# Apparent reaction orders at the mixed potential: limits and scaling

Nickel-boron deposits at open circuit when electrons from dimethylamine borane (DMAB) reduce nickel ions on the same surface. Raising the DMAB concentration does two things: it speeds up oxidation at a given potential, and it moves the potential. The measured reaction order contains both effects.

## 1. Premises and the kinetic law

Both partial current densities are counted as positive. Let $c_R$ be the bulk concentration of reductant and $c_M$ that of metal ion. On their Tafel branches, with reverse currents omitted,

$$i_a=A\,10^{(E-E_0)/b_a},\qquad i_c=C\,10^{-(E-E_0)/b_c},$$

$$A\propto c_R^{\,n_R},\qquad C\propto c_M^{\,n_M}.$$

Here $E_0$ is a fixed reference potential, and $b_a,b_c>0$ are Tafel slopes in volts per decade, independent of concentration. The exponents $n_R,n_M$ are the orders at fixed potential. Temperature, pH, complexant and surface state are held constant. Both reactions use the same area. Nickel reduction is at first the sole cathodic reaction, and boron incorporation is given no partial current of its own.

**Predict.** Double $c_R$ with $n_R=1$. Does the open-circuit rate double?

At fixed potential $i_a$ would double. It would then exceed $i_c$, so the potential must fall until the currents match. The fall lowers $i_a$ and raises $i_c$, and the new rate lies between the old one and twice the old one.

To find it, set $i_a=i_c=i$ and take decadic logarithms:

$$\log i=\log A+\frac{E-E_0}{b_a},\qquad \log i=\log C-\frac{E-E_0}{b_c}.$$

Multiply the first equation by $b_a$ and the second by $b_c$, then add. The potential cancels:

$$i=A^{\theta}C^{1-\theta},\qquad \theta=\frac{b_a}{b_a+b_c}.$$

The apparent orders, each taken with the other concentration fixed, are therefore

$$\boxed{\frac{\partial\ln i}{\partial\ln c_R}=n_R\frac{b_a}{b_a+b_c},\qquad
\frac{\partial\ln i}{\partial\ln c_M}=n_M\frac{b_c}{b_a+b_c}}$$

Their sum, $n_R\theta+n_M(1-\theta)$, is a weighted mean of the two fixed-potential orders. It equals one when both half reactions are first order.

Subtracting the two logarithmic equations gives the potential:

$$E-E_0=\frac{b_ab_c}{b_a+b_c}\log\frac{C}{A}.$$

Each decade of reductant thus shifts $E$ by $-n_Rb_ab_c/(b_a+b_c)$. Divided by $b_a$, this shift removes $n_R(1-\theta)$ from the order $n_R$ and leaves $n_R\theta$.

### Numbers for the nickel-boron model

Take assumed slopes $b_a=$ 180 mV and $b_c=$ 120 mV per decade, with $n_R=n_M=1$ also assumed. Then $\theta=$ 0.600. The order is 0.600 in DMAB and 0.400 in nickel ion, and a decade of DMAB shifts the potential by −72 mV.

The reference bath holds 50 mol/m³ DMAB and 100 mol/m³ nickel ion. At $E_0$ its assumed partial currents are $A=$ 1 mA/cm² and $C=$ 4 mA/cm². The kinetic law gives $i=$ 1.74 mA/cm².

## 2. Small and large Tafel-slope ratio

The slopes enter the orders through one dimensionless ratio, $r=b_a/b_c$, with $\theta=r/(1+r)$.

**Predict.** If the anodic current responds very steeply to potential, so that $b_a$ is small, which reactant controls the rate?

For small $r$,

$$\theta=r-r^2+\dots$$

The order in reductant tends to zero and the order in metal ion tends to $n_M$. A tiny potential shift cancels any change in the anodic prefactor, while the cathodic current hardly responds to that shift.

For large $r$,

$$\theta=1-\frac1r+\frac1{r^2}-\dots$$

The roles are exchanged: the reductant order tends to $n_R$ and the metal order to zero. The crossover lies at $r=1$, where each reactant keeps half its fixed-potential order. The model bath has $r=$ 1.50, on the reductant-controlled side.

## 3. Adding transport: which groups can matter?

Now let each reactant cross a stationary diffusion layer. From here to the end of Section 6 both half reactions are first order. With surface concentrations marked $s$,

$$i=m_R(c_R-c_R^s)=m_M(c_M-c_M^s),\qquad m_j=z_jFk_j.$$

Here $k_j$ is a mass-transfer coefficient and $z_j$ the number of electrons per reacting particle. The limiting currents are $L_R=m_Rc_R$ and $L_M=m_Mc_M$.

The kinetic law holds at the surface, so

$$i=K\,(c_R^s)^{\theta}(c_M^s)^{1-\theta},$$

where $K$ contains the rate constants.

**Predict.** Besides $\theta$ there are six quantities: $i,c_R,c_M,m_R,m_M,K$. How many dimensionless groups do they form?

Current density is one dimension. The equations never add an amount of DMAB to an amount of nickel, so the two amounts may have separate units, and the two concentrations bring two more independent dimensions. This leaves $6-3=3$ groups:

$$y=\frac{i}{L_M},\qquad s=\frac{L_R}{L_M},\qquad \kappa=\frac{K}{m_R^{\theta}m_M^{1-\theta}}.$$

Substituting the surface concentrations gives

$$y=\kappa\,(s-y)^{\theta}(1-y)^{1-\theta}.$$

For $0<y<\min(s,1)$ the left side rises with $y$ and the right side falls, so there is one solution. The group $s$ carries the composition. The group $\kappa$ compares kinetics with transport and contains neither concentration. A series in which only DMAB is varied therefore moves along a curve of constant $\kappa$.

## 4. The local order with transport

Write $x=i/L_R=y/s$ for the used fraction of the reductant limit, and let $\omega_R,\omega_M$ be the apparent orders. Take the logarithm of the rate law and differentiate with respect to $\ln c_R$ at fixed $c_M$:

$$\omega_R=\theta\,\frac{1-x\,\omega_R}{1-x}-(1-\theta)\frac{y\,\omega_R}{1-y}.$$

Solving for $\omega_R$, and repeating the step for $c_M$, gives

$$\boxed{\omega_R=\frac{\theta(1-y)}{1-(1-\theta)x-\theta y},\qquad
\omega_M=\frac{(1-\theta)(1-x)}{1-(1-\theta)x-\theta y}}$$

**Predict.** Transport changes both orders. Does it change their sum?

Adding the numerators gives $1-(1-\theta)x-\theta y$, which is the denominator. The sum stays one. The reason is a scaling symmetry: multiplying both bulk concentrations by $\lambda$ multiplies both surface concentrations and the current by $\lambda$. Orders that sum to one therefore do not prove the absence of transport control in this model.

There is also a composition at which transport leaves each order unchanged. Setting $\omega_R=\theta$ requires $x=y$, hence $s=1$: equal limiting currents. There the rate equation becomes $y=\kappa(1-y)$, so

$$y=\frac{\kappa}{1+\kappa},\qquad \frac1i=\frac1{i_K}+\frac1{L_M},$$

where $i_K=Kc_R^\theta c_M^{1-\theta}$ is the rate without transport loss. Transport lowers the current at this point but leaves the logarithmic slope at $\theta$.

## 5. Three regimes as DMAB is varied

**Predict.** Sketch $\ln i$ against $\ln c_R$ for $\kappa\ll1$. How many straight segments appear, and with which slopes?

There are three: slope 1, then $\theta$, then 0. Their extrapolated lines are $y=s$, $y=\kappa s^\theta$ and $y=1$. They meet at

$$s_1=\kappa^{1/(1-\theta)},\qquad s_2=\kappa^{-1/\theta}.$$

**Middle segment: kinetic control.** To leading order $y_0=\kappa s^\theta$. Expanding the rate equation once gives

$$y=y_0\left[1-\theta\frac{y_0}{s}-(1-\theta)y_0+\dots\right].$$

Expanding $\omega_R$ for small $x$ and $y$ gives $\theta+\theta(1-\theta)(x-y)$. In terms of the crossovers,

$$\omega_R=\theta+\theta(1-\theta)\left[\left(\frac{s_1}{s}\right)^{1-\theta}-\left(\frac{s}{s_2}\right)^{\theta}\right]+\dots$$

Shortage of DMAB at the surface raises the order; shortage of nickel ion lowers it.

**Low DMAB: reductant transport.** As $s\to0$, $y$ approaches $s$. The rate equation then yields $1-x\simeq(s/s_1)^{(1-\theta)/\theta}$, and

$$\omega_R\simeq1-\frac{1-\theta}{\theta}\left(\frac{s}{s_1}\right)^{(1-\theta)/\theta}.$$

**High DMAB: metal-ion transport.** As $s\to\infty$, $y$ approaches one. Now $1-y\simeq(s_2/s)^{\theta/(1-\theta)}$, and

$$\omega_R\simeq\frac{\theta}{1-\theta}\left(\frac{s_2}{s}\right)^{\theta/(1-\theta)}.$$

If nickel is varied at fixed DMAB, the sum rule gives $\omega_M=1-\omega_R$. Since $s\propto1/c_M$, the metal order runs from 1 at low $c_M$ through $1-\theta$ to 0 at high $c_M$.

## 6. When does the middle segment disappear?

The width of the kinetic window is

$$\frac{s_2}{s_1}=\kappa^{-1/[\theta(1-\theta)]}.$$

It exceeds one for $\kappa<1$ and closes at $\kappa=1$.

**Predict.** What replaces the slope-$\theta$ segment when $\kappa\gg1$?

The curve turns directly from slope 1 to slope 0 near $s=1$, because $y$ approaches the smaller of $s$ and 1. To resolve the corner, set $s=1+\xi/\kappa$ and $y=1-\zeta/\kappa$. At leading order

$$(\xi+\zeta)^\theta\zeta^{1-\theta}=1,\qquad
\omega_R=\frac{\theta\zeta}{\zeta+(1-\theta)\xi}.$$

The turn therefore has a width of order $1/\kappa$ in $s$. At its centre, $\xi=0$, the order is again $\theta$.

At $\kappa=$ 0.01 the DMAB order pauses near $\theta$ on its way from 1 to 0, whereas at $\kappa=10$ it drops in a single step around $s=1$. The plot shows $\omega_R$ against $s$ for these two values and for $\kappa=1$, where the kinetic window closes, with $\theta=$ 0.600 held fixed. All three curves cross at $s=1$, where the order is $\theta$.

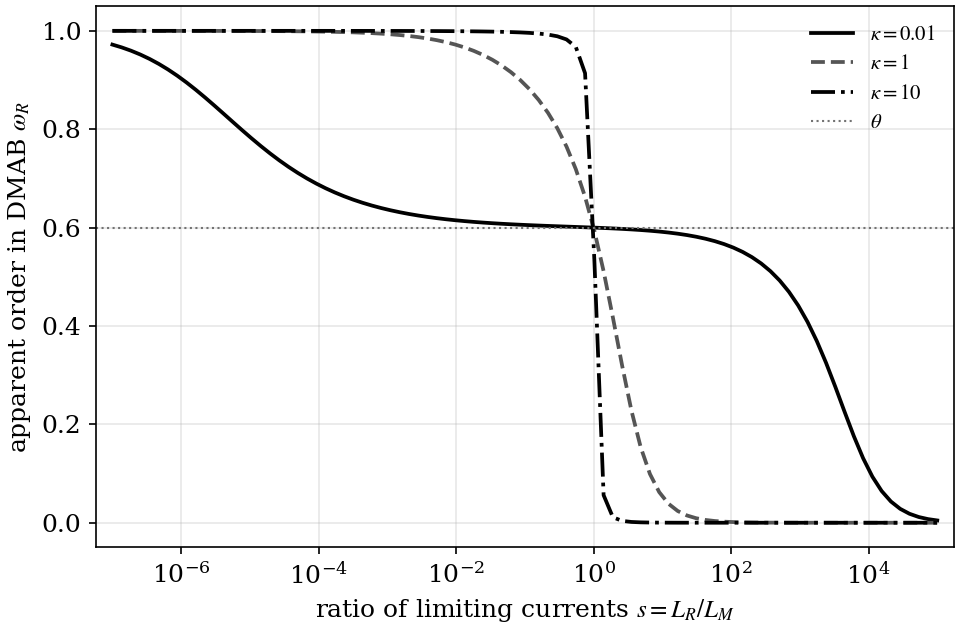

If both mass-transfer coefficients grow by a common factor $g$, then $\kappa$ falls as $1/g$ and the window widens by $g^{1/[\theta(1-\theta)]}$. For the model slopes the exponent is 4.17, so doubling the coefficients widens the window by a factor of 18.0.

### Numbers for varied DMAB

Assume 3 electrons per DMAB molecule and a common mass-transfer coefficient of 5 × 10⁻⁶ m/s. Each nickel ion takes 2 electrons. At the reference composition $L_R=$ 7.24 mA/cm² and $L_M=$ 9.65 mA/cm². These give $\kappa=$ 0.214, below one, so a kinetic window exists.

| Landmark | $s$ | DMAB (mol/m³) |
|---|---:|---:|
| lower crossover | 0.0213 | 1.42 |
| equal limiting currents | 1 | 66.7 |
| upper crossover | 13.0 | 868 |

**Predict.** Before reading the next table, decide on which side of $\theta=$ 0.600 the DMAB order lies at the reference composition.

The reference has less DMAB than the equal-limit composition, so $x>y$ and the order lies above $\theta$. Solving the rate equation at fixed nickel concentration gives:

| DMAB (mol/m³) | $i$ (mA/cm²) | order in DMAB | order in Ni ion |
|---:|---:|---:|---:|
| 1 | 0.0913 | 0.801 | 0.199 |
| 10 | 0.502 | 0.685 | 0.315 |
| 50 | 1.43 | 0.614 | 0.386 |
| 250 | 3.57 | 0.512 | 0.488 |
| 1000 | 6.52 | 0.338 | 0.662 |

The first and last rows lie outside the two crossovers. At the reference composition the leading correction predicts a DMAB order of 0.6144, against 0.6143 from the full formula. By Faraday's law, with a nickel atomic mass of 58.693 amu, the reference current deposits 4.35 mg/(m² s) of nickel.

## 7. A parallel cathodic reaction

Return to kinetic control and general $n_R,n_M$. Add hydrogen evolution as a second cathodic current. Assume that it has the same slope $b_c$ and a prefactor $H$ independent of $c_R$ and $c_M$. Let $C$ remain the nickel prefactor. The nickel share of the cathodic current is

$$f=\frac{C}{C+H}.$$

**Predict.** The plating current is now $i_M=fi$. Which apparent order changes?

The total current is $i=A^\theta(C+H)^{1-\theta}$. The share $f$ does not depend on $c_R$, so the reductant order remains $n_R\theta$. For the metal ion, $\ln(C+H)$ contributes $(1-\theta)n_Mf$ and $\ln f$ contributes $n_M(1-f)$. Their sum is

$$\frac{\partial\ln i_M}{\partial\ln c_M}=n_M(1-\theta f).$$

Let $c_h$ be the metal-ion concentration at which $C=H$. Then $f=1/[1+(c_h/c_M)^{n_M}]$, and the crossover is at $c_M=c_h$:

- For $c_M\gg c_h$, the order is $n_M[1-\theta+\theta(c_h/c_M)^{n_M}+\dots]$.
- For $c_M\ll c_h$, it is $n_M[1-\theta(c_M/c_h)^{n_M}+\dots]$.

In the second regime hydrogen evolution sets the potential, and nickel recovers its fixed-potential order.

For first-order half reactions the sum becomes $1+\theta(1-f)$. It exceeds one whenever $H>0$. With an assumed $c_h=$ 25 mol/m³, the reference nickel concentration gives $f=$ 0.800, a nickel order of 0.520 and a sum of 1.12.

**Final check.** A first-order bath shows orders that sum to one, but its DMAB order changes along the series. Which mechanism from this guide fits?

Transport fits: it moves order from one reactant to the other and preserves the sum. The parallel reaction of this section leaves the DMAB order fixed and raises the sum.